ISOTYPE n-InGaAs/N-InP JUNCTION: THE STRONG-BENDING ASSUMPTION
Solution key (20 marks)

QUESTION

Electrons cross an abrupt n-N heterojunction by thermionic emission. For strong band bending the current density is

J = J0 (1 − V/VD) [exp(qV/kT) − 1],
J0 = q vR (ε2 N2²/(ε1 N1)) (qVD/kT) exp(−qVD/kT).

(a) Set up the emission law and the charge balance. (b) Show where strong bending is assumed. (c) Derive the first correction. (d) Evaluate it for n-InGaAs/N-InP. (e) Decide whether the reverse current still grows linearly.

CONVENTIONS AND PREMISES

Side 1 is n-InGaAs, with donor density N1 and permittivity ε1. Side 2 is N-InP, with N2 and ε2. The conduction band edge steps up from side 1 to side 2. Electrons accumulate on side 1 and are depleted on side 2.

VD = VD1 + VD2 is the total diffusion potential. The applied voltage V = V1 + V2 is positive when InGaAs is positive with respect to InP, and positive J flows from InGaAs to InP. Only V < VD is considered.

Donors are uniform and fully ionised, and there is no interface charge. The electrons are treated classically with Boltzmann statistics. Each side keeps a flat quasi-Fermi level up to the interface, and tunnelling is left out. The emission velocity vR is a constant.

Use the dimensionless quantities

u1 = q(VD1 − V1)/kT, the bending on side 1,
u2 = q(VD2 − V2)/kT, the bending on side 2,
U = u1 + u2 = q(VD − V)/kT,
r = ε2 N2/(ε1 N1).

(a) EMISSION LAW AND CHARGE BALANCE (5 marks)

The electron density on the InP side of the interface is N2 exp(−u2). The electron flux from InP to InGaAs is therefore N2 vR exp(−u2).

The opposite flux is proportional to the interface density N1 exp(u1), because the band step is fixed. At V = 0 the two fluxes are equal. Under bias the opposite flux is thus N2 vR exp(−qVD2/kT) exp(−qV1/kT). Subtraction gives

J = q N2 vR exp(−u2) [1 − exp(−qV/kT)].   (1)

Next, find the fields at the interface. On side 1 let φ be the band bending in units of kT, measured from the neutral bulk. The electron density is N1 exp(φ), and Poisson's equation reads

φ″ = (q² N1/(ε1 kT)) [exp(φ) − 1].

Multiply by φ′ and integrate from the bulk, where φ and φ′ vanish, to the interface, where φ = u1. The interface field E1 obeys

(ε1 E1)² = 2 ε1 kT N1 [exp(u1) − 1 − u1].

On side 2 the density is N2 exp(−χ), where χ is the upward bending. The same integration gives

(ε2 E2)² = 2 ε2 kT N2 [u2 − 1 + exp(−u2)].

Without interface charge the displacement is continuous, so

exp(u1) − 1 − u1 = r [u2 − 1 + exp(−u2)].   (2)

(b) WHERE STRONG BENDING ENTERS (3 marks)

The assumption is that U is so large that leading terms suffice. It acts in three places:

1. On the accumulated side, exp(u1) − 1 − u1 is replaced by exp(u1).
2. On the depleted side, u2 − 1 + exp(−u2) is replaced by u2.
3. In the resulting balance exp(u1) = r u2, the bending u2 is replaced by U.

Together these give exp(u1) = rU. Since exp(−u2) = exp(−U) exp(u1), equation (1) becomes

J = q N2 vR r U exp(−U) [1 − exp(−qV/kT)].

Inserting U = (qVD/kT)(1 − V/VD) gives the current stated in the question.

(c) FIRST CORRECTION (5 marks)

Return to the full balance (2) and insert u2 = U − u1 in its linear term:

exp(u1) = rU + (1 − r)(1 + u1) + r exp(−u2).   (3)

By (1), J is proportional to exp(u1) at fixed V. The ratio of the current to its strong-bending value is therefore

R = exp(u1)/(rU) = 1 + (1 − r)(1 + u1)/(rU) + exp(−u2)/U.

Let U grow at fixed r. To leading order u1 = ln(rU), and exp(−u2) = exp(−U) exp(u1) is exponentially small. Hence

R ≈ 1 + C,   C = (1 − r)[1 + ln(rU)]/(rU).   (4)

The corrected characteristic is

J ≈ J0 (1 − V/VD) [exp(qV/kT) − 1] (1 + C).

The correction is the sum of three parts, one for each replacement in (b):

• +[1 + ln(rU)]/(rU), from the terms −1 − u1 on the accumulated side. A larger exp(u1) is needed for the same displacement.
• −1/U, from electrons that reach into the edge of the depleted layer and reduce its net charge.
• −ln(rU)/U, from the share of the potential that falls on the accumulated side.

All three must be kept. If the third is kept alone, the predicted correction for r = 1 is −ln(U)/U, whereas (3) then gives exp(u1) = U + exp(−u2), and C vanishes.

The sign of C follows from r. For rU > 1, the strong-bending formula overestimates the current magnitude when r > 1 and underestimates it when r < 1, to this order.

(d) SIZE IN n-InGaAs/N-InP (4 marks)

Take T = 300 K. The relative permittivity of InP is 12.34 (compiled value, Rakita 2019). The other parameters are assumed for a model junction: relative permittivity 14 for InGaAs, N1 = 5 × 10¹⁴ cm⁻³, N2 = 10¹⁵ cm⁻³ and VD = 0.25 V. They give r = 1.76.

At zero bias U = 9.67, and the three parts of C are

accumulated-side terms: 22.5 %
depletion edge: -10.3 %
share of the potential: -29.3 %
sum C: -17.2 %

J itself vanishes at V = 0, so this C is the relative correction to the zero-bias conductance dJ/dV.

Numerical solution of (2) supplies R − 1 without the expansion:

V = 0.1 V: U = 5.80, C = -24.8 %, R − 1 = -22.5 %
V = 0 V: U = 9.67, C = -17.2 %, R − 1 = -16.4 %
V = −0.5 V: U = 29.0, C = -7.4 %, R − 1 = -7.2 %

The magnitude of the correction falls from the forward to the reverse point because U rises.

Now exchange the two donor densities while keeping the same materials. At equilibrium the ratio of the interface densities, N1 exp(u1)/[N2 exp(−u2)] = (N1/N2) exp(U), is fixed by the band step and the densities of states. U at zero bias therefore changes by the change of ln(N2/N1), and becomes 8.28. With r = 0.441, equation (4) gives C = 35.2 %, and the numerical solution gives R − 1 = 40.4 %. The sign has reversed. C vanishes at the doping ratio N2/N1 = ε1/ε2 = 1.13.

How closely does the first correction C follow the numerical R − 1 as the bending changes? Both are plotted against U at fixed r, for the original doping (r = 1.76) and for the exchanged doping (r = 0.441). In each case the two curves draw together and move towards zero as U rises, from below for the original doping and from above for the exchanged one.

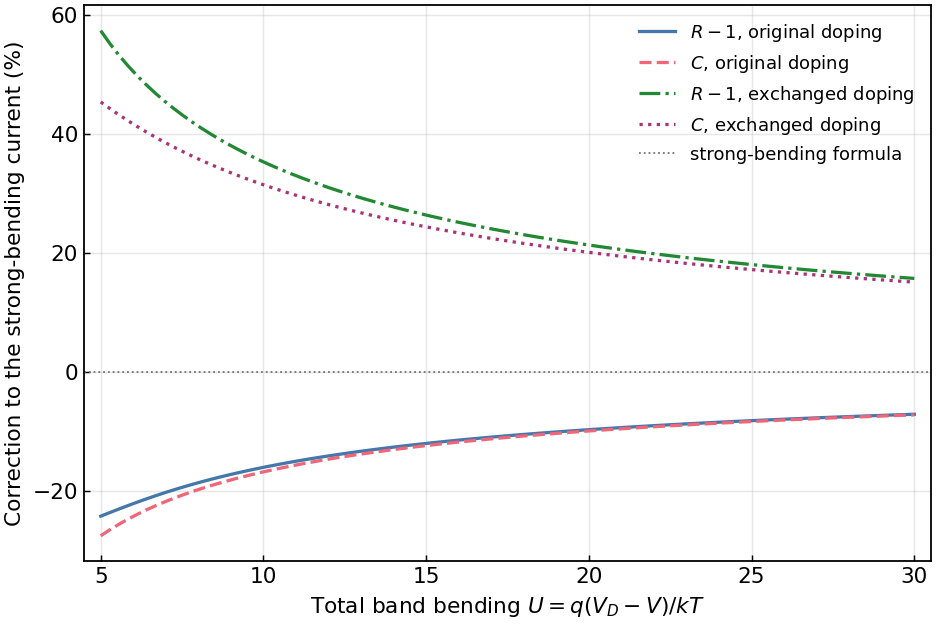

Check of the statistics. For a parabolic band with effective density of states Nc1 = 2[m1 kT/(2πħ²)]^(3/2), Fermi-Dirac statistics replaces exp(η) in the integrated accumulation term by

exp(η) − exp(2η)/2^(5/2) + exp(3η)/3^(5/2) − …   for η < 0,

where η is the Fermi level relative to the band edge, divided by kT. The terms alternate in sign and decrease in magnitude, so the relative error of exp(η) alone, measured against exp(η), is below exp(η)/2^(5/2).

With an assumed mass m1 = 0.04 electron masses for InGaAs, the Boltzmann solution at V = −0.5 V gives exp(η) = N1 exp(u1)/Nc1 = 0.118 at the interface. The bound is then 2.1 %. It applies to the accumulation term. The values of R above are those of the Boltzmann model.

(e) REVERSE CURRENT (3 marks)

For −qV/kT ≫ 1 the factor exp(qV/kT) − 1 tends to −1. With U0 = qVD/kT, the corrected magnitude is

|J| ≈ (J0/U0) {U + ((1 − r)/r)[1 + ln(rU)]}.

The correction adds a logarithm to the linear term. Since U rises by q/kT per volt of reverse bias, the slope is

d|J|/d|V| ≈ (J0/VD) [1 + (1 − r)/(rU)].

At V = −0.5 V, the slope is changed by -1.5 %, compared with C = -7.4 % for the current itself. As the reverse bias grows, the slope tends to J0/VD. Linear growth thus survives as the limiting law under the stated premises, while the difference from the uncorrected straight line grows logarithmically when r ≠ 1.

FINAL ANSWER

Strong bending enters through the charge balance and the division of the potential. Its first correction multiplies the current by

1 + (1 − r)[1 + ln(rU)]/(rU),   r = ε2 N2/(ε1 N1),   U = q(VD − V)/kT.

For the model n-InGaAs/N-InP junction this changes the zero-bias conductance by -17.2 % and the current at V = −0.5 V by -7.4 %.